\section*{Office hours: the generalised Kohn theorem in a tilted magnetic field}

\textbf{Student:} I have a SiGe well whose germanium fraction is graded along the growth axis $z$, so that the band edge is a parabola. You claim its far-infrared resonances do not depend on how many electrons I put in. But the electrons repel each other, and their charge reshapes the potential. How can the resonances stay put?

\textbf{Lecturer:} Let us fix the premises first. There are $N$ electrons of charge $-e$ with $e>0$. I assume a single isotropic mass $m$, independent of composition, and no spin-orbit coupling. The electrons stay inside the graded region, nothing confines them in the plane, and their interaction $u$ depends only on separations. A uniform static field $\mathbf B=B(\sin\theta,0,\cos\theta)$ makes an angle $\theta$ with $z$, where $0\le\theta\le\pi/2$. In SI units,
\begin{equation}
H=\sum_{j=1}^{N}\left[\frac{\boldsymbol\pi_j^2}{2m}+\frac{m\omega_0^2z_j^2}{2}\right]+\sum_{i<j}u(\mathbf r_i-\mathbf r_j),\qquad \boldsymbol\pi_j=\mathbf p_j+e\mathbf A(\mathbf r_j).
\label{eq:H}
\end{equation}
The radiation is a spatially uniform electric field $\mathbf E(t)$, which adds
\begin{equation}
H'(t)=e\,\mathbf E(t)\cdot\sum_j\mathbf r_j=Ne\,\mathbf E(t)\cdot\mathbf R,\qquad \mathbf R=\frac1N\sum_j\mathbf r_j .
\label{eq:drive}
\end{equation}
Here $\mathbf E$ is the applied field. The fields of the electrons themselves are contained in $u$.

\textbf{Student:} So the light touches the centre of mass. But the centre of mass could pass its energy on to the internal motion.

\textbf{Lecturer:} Let us see whether it can. For any $N$ mutually commuting quantities $a_j$, expanding the squares gives
\begin{equation}
\sum_j a_j^2=\frac1N\Big(\sum_j a_j\Big)^2+\frac1N\sum_{i<j}(a_i-a_j)^2 .
\label{eq:split}
\end{equation}
Each $a_j^2$ on the right has coefficient $1/N+(N-1)/N=1$, and the cross terms cancel. Momenta of different electrons commute, so I may use this for each Cartesian component of $\boldsymbol\pi_j$, and also for $z_j$. With $\boldsymbol\Pi=\sum_j\boldsymbol\pi_j$ and $M=Nm$, the Hamiltonian becomes $H=H_{\rm cm}+H_{\rm rel}$, where
\begin{equation}
H_{\rm cm}=\frac{\boldsymbol\Pi^2}{2M}+\frac{M\omega_0^2Z^2}{2},
\end{equation}
\begin{equation}
H_{\rm rel}=\sum_{i<j}\left[\frac{(\boldsymbol\pi_i-\boldsymbol\pi_j)^2}{2Nm}+\frac{m\omega_0^2(z_i-z_j)^2}{2N}+u(\mathbf r_i-\mathbf r_j)\right].
\end{equation}

\textbf{Student:} Two pieces of a sum need not be independent. In a magnetic field, momentum components do not even commute with each other.

\textbf{Lecturer:} Right, so we check. For one electron,
\begin{equation}
[\pi_a,\pi_b]=-i\hbar e\,(\partial_aA_b-\partial_bA_a)=-i\hbar e\sum_c\epsilon_{abc}B_c .
\label{eq:comm}
\end{equation}
Because $\mathbf B$ is uniform, this is the same number for every electron. Therefore
\begin{equation}
[\Pi_a,\pi_{i,b}-\pi_{j,b}]=-i\hbar e\sum_c\epsilon_{abc}(B_c-B_c)=0 .
\end{equation}
In the same way $[\Pi_a,r_{i,b}-r_{j,b}]=-i\hbar\delta_{ab}+i\hbar\delta_{ab}=0$, and $[R_a,\pi_{i,b}-\pi_{j,b}]=(i\hbar/N)(\delta_{ab}-\delta_{ab})=0$. Positions commute with positions. So $\mathbf R$ and $\boldsymbol\Pi$ commute with everything in $H_{\rm rel}$, and
\begin{equation}
[H_{\rm cm},H_{\rm rel}]=0,\qquad [H'(t),H_{\rm rel}]=0 .
\end{equation}
The internal energy $H_{\rm rel}$ is conserved even while the light is on. All these operators are symmetric under exchange of electrons, so the argument holds within the antisymmetric states.

\textbf{Student:} Surely repulsion changes some frequency.

\textbf{Lecturer:} It does, but not one that uniform light can drive. Take two electrons moving along $z$ at $B=0$, with the toy repulsion $u=-\kappa(z_1-z_2)^2/2$, where $0<2\kappa<m\omega_0^2$. The equations of motion are
\begin{equation}
\ddot z_1=-\omega_0^2z_1+\frac{\kappa}{m}(z_1-z_2),\qquad
\ddot z_2=-\omega_0^2z_2-\frac{\kappa}{m}(z_1-z_2).
\end{equation}
Adding them gives squared frequency $\omega_0^2$ for $z_1+z_2$. Subtracting gives $\omega_0^2-2\kappa/m$ for $z_1-z_2$. The second depends on the repulsion, but that mode leaves $z_1+z_2$ at zero, so it has no oscillating dipole.

\textbf{Student:} Where does the parabola matter? It looks as if any well would do.

\textbf{Lecturer:} Add a term $\lambda z^4$ to the well and keep two electrons. With $Z=(z_1+z_2)/2$ and $\zeta=z_1-z_2$, the extra total force is
\begin{equation}
-4\lambda(z_1^3+z_2^3)=-8\lambda Z^3-6\lambda Z\zeta^2 .
\label{eq:quartic}
\end{equation}
The last term ties the centre of mass to the separation, and the separation feels $u$. For the parabola the total force is $-m\omega_0^2\sum_jz_j=-M\omega_0^2Z$, which contains $Z$ alone.

\textbf{Student:} Fine. Now the frequencies. Are you about to replace quantum mechanics by Newton?

\textbf{Lecturer:} I will use Heisenberg's equations, and they happen to be linear. From $[R_a,\Pi_b]=i\hbar\delta_{ab}$ we get $\dot{\mathbf R}=\boldsymbol\Pi/M$. For one electron, equation \eqref{eq:comm} gives
\begin{equation}
\frac{i}{\hbar}\left[\frac{\boldsymbol\pi^2}{2m},\pi_a\right]
=\frac{e}{m}\sum_{b,c}\epsilon_{bac}\,\pi_bB_c
=-\frac em(\boldsymbol\pi\times\mathbf B)_a .
\end{equation}
Sum over electrons. The interaction drops out, because each pair contributes $\nabla_iu+\nabla_ju=0$. The drive \eqref{eq:drive} contributes $-Ne\mathbf E$. Hence
\begin{equation}
\dot{\boldsymbol\Pi}=-M\omega_0^2Z\,\hat{\mathbf z}-\frac em\boldsymbol\Pi\times\mathbf B-Ne\mathbf E(t).
\end{equation}
Insert $\boldsymbol\Pi=Nm\dot{\mathbf R}$ and divide by $Nm$:
\begin{equation}
\ddot{\mathbf R}=-\omega_0^2Z\,\hat{\mathbf z}-\frac em\dot{\mathbf R}\times\mathbf B-\frac em\mathbf E(t).
\label{eq:eom}
\end{equation}
Neither $N$ nor $u$ survives. Since the equation is linear, its expectation value is a closed equation for $\langle\mathbf R\rangle$, whatever the initial state.

\textbf{Student:} And the absorbed power?

\textbf{Lecturer:} It is the work done per unit time, $-Ne\,\mathbf E\cdot\langle\dot{\mathbf R}\rangle$. The number of electrons scales the strength. The positions of the resonances, meaning the poles of the response at nonzero frequency, follow from \eqref{eq:eom}.

Let $\omega_c=eB/m$, $s=\sin\theta$ and $c=\cos\theta$. The components of \eqref{eq:eom} are
\begin{align}
\ddot X&=-\omega_cc\,\dot Y-eE_x/m,\\
\ddot Y&=\omega_cc\,\dot X-\omega_cs\,\dot Z-eE_y/m,\\
\ddot Z&=-\omega_0^2Z+\omega_cs\,\dot Y-eE_z/m .
\end{align}
For a field proportional to $e^{-i\omega t}$, the driven part of $\langle\mathbf R\rangle$ has the same time dependence. Its amplitude $\boldsymbol{\mathcal R}$ and the field amplitude $\boldsymbol{\mathcal E}$ obey $D\boldsymbol{\mathcal R}=e\boldsymbol{\mathcal E}/m$ with
\begin{equation}
D=\begin{pmatrix}
\omega^2& i\omega\omega_cc&0\\
-i\omega\omega_cc&\omega^2&i\omega\omega_cs\\
0&-i\omega\omega_cs&\omega^2-\omega_0^2
\end{pmatrix}.
\end{equation}
Expanding along the first row,
\begin{align}
\det D&=\omega^4(\omega^2-\omega_0^2-\omega_c^2s^2)-\omega^2\omega_c^2c^2(\omega^2-\omega_0^2)\\
&=\omega^2\left[\omega^4-\omega^2(\omega_0^2+\omega_c^2)+\omega_0^2\omega_c^2c^2\right],
\end{align}
where the second line uses $s^2+c^2=1$. The prefactor $\omega^2$ belongs to zero frequency. The nonzero resonances therefore satisfy
\begin{equation}
\omega^4-\omega^2(\omega_0^2+\omega_c^2)+\omega_0^2\omega_c^2\cos^2\theta=0 ,
\label{eq:result}
\end{equation}
\begin{equation}
\omega_\pm^2=\frac{\omega_0^2+\omega_c^2\pm\sqrt{(\omega_0^2-\omega_c^2)^2+4\omega_0^2\omega_c^2\sin^2\theta}}{2}.
\label{eq:roots}
\end{equation}
The square root is real, and the product of the two roots is not negative, so both $\omega_\pm^2$ are nonnegative.

\textbf{Student:} At $B=0$ your quartic has two roots, $\omega_0$ and zero. You promised me one line.

\textbf{Lecturer:} Look at the response to light polarised along $z$. The $zz$ element of $D^{-1}$ is the cofactor $\omega^4-\omega^2\omega_c^2c^2$ divided by $\det D$:
\begin{equation}
\mathcal Z=\frac{e\mathcal E_z}{m}\,\frac{\omega^2-\omega_c^2c^2}{(\omega^2-\omega_+^2)(\omega^2-\omega_-^2)} .
\label{eq:response}
\end{equation}
At $B=0$ the factor $\omega^2$ cancels, leaving $\mathcal Z=(e\mathcal E_z/m)/(\omega^2-\omega_0^2)$. That is one line, at the bare frequency $\omega_0$.

\textbf{Student:} With the field tilted, do I see both lines in that polarisation?

\textbf{Lecturer:} Split \eqref{eq:response} into partial fractions:
\begin{equation}
\mathcal Z=\frac{e\mathcal E_z}{m}\left[\frac{f_+}{\omega^2-\omega_+^2}+\frac{f_-}{\omega^2-\omega_-^2}\right],\quad
f_+=\frac{\omega_+^2-\omega_c^2c^2}{\omega_+^2-\omega_-^2},\quad
f_-=\frac{\omega_c^2c^2-\omega_-^2}{\omega_+^2-\omega_-^2}.
\label{eq:weights}
\end{equation}
The weights add to 1. Put $\omega^2=\omega_c^2c^2$ into the left side of \eqref{eq:result}. The result is $-\omega_c^4s^2c^2$, which is negative for $B>0$ and $0<\theta<\pi/2$. So $\omega_c^2c^2$ lies strictly between the roots, and both weights are positive. You see both lines.

\textbf{Student:} Then give me numbers for my well.

\textbf{Lecturer:} We treat it as a model. Let the graded region have full width $W=$ 80 nm, and let the band edge rise by an assumed $\Delta=$ 100 meV from the centre to either end. Take the assumed mass to be 0.2 free-electron masses. Matching the parabola at $z=W/2$ gives
\begin{equation}
\frac{m\omega_0^2}{2}\left(\frac W2\right)^2=\Delta
\quad\Longrightarrow\quad
\omega_0=\frac2W\sqrt{\frac{2\Delta}{m}} .
\end{equation}
Thus $\hbar\omega_0=$ 6.90 meV, which is the resonance at $B=0$. Now apply 10 T at 30 degrees from the growth axis. Then $\hbar\omega_c=$ 5.79 meV, and \eqref{eq:roots} gives
\begin{equation}
\hbar\omega_-=\text{4.40 meV},\qquad
\hbar\omega_+=\text{7.86 meV}.
\end{equation}
For light polarised along $z$, \eqref{eq:weights} gives $f_-=$ 0.136 and $f_+=$ 0.864, so the upper line carries the larger share.

How do the two resonances move as the field is turned up? The plot shows $\hbar\omega_\pm$ against $B$ for this well, with the tilt held at 30 degrees, together with $\hbar\omega_0$ and $\hbar\omega_c$. The latter two cross at 11.9 T, but the resonances stay apart: the upper one starts at $\hbar\omega_0$ and turns towards $\hbar\omega_c$, while the lower one rises from zero and flattens below $\hbar\omega_0$.

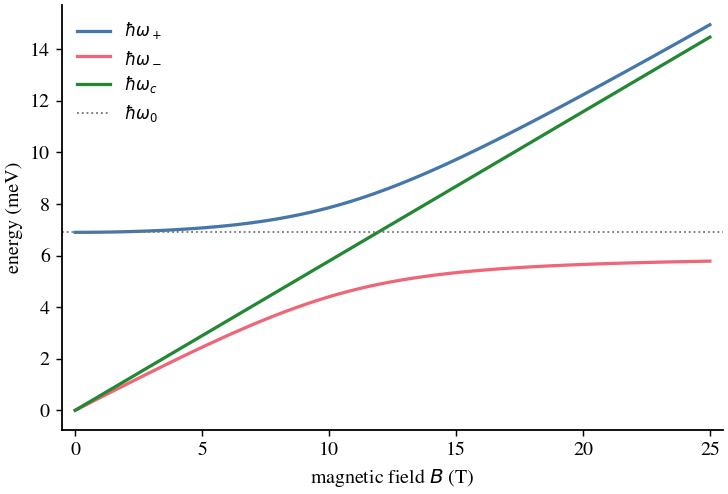

\textbf{Student:} And if I double the number of electrons?

\textbf{Lecturer:} As long as they stay inside the parabola, both energies and both weights in this model remain the same. At a given field amplitude, the factor $Ne$ in the power doubles.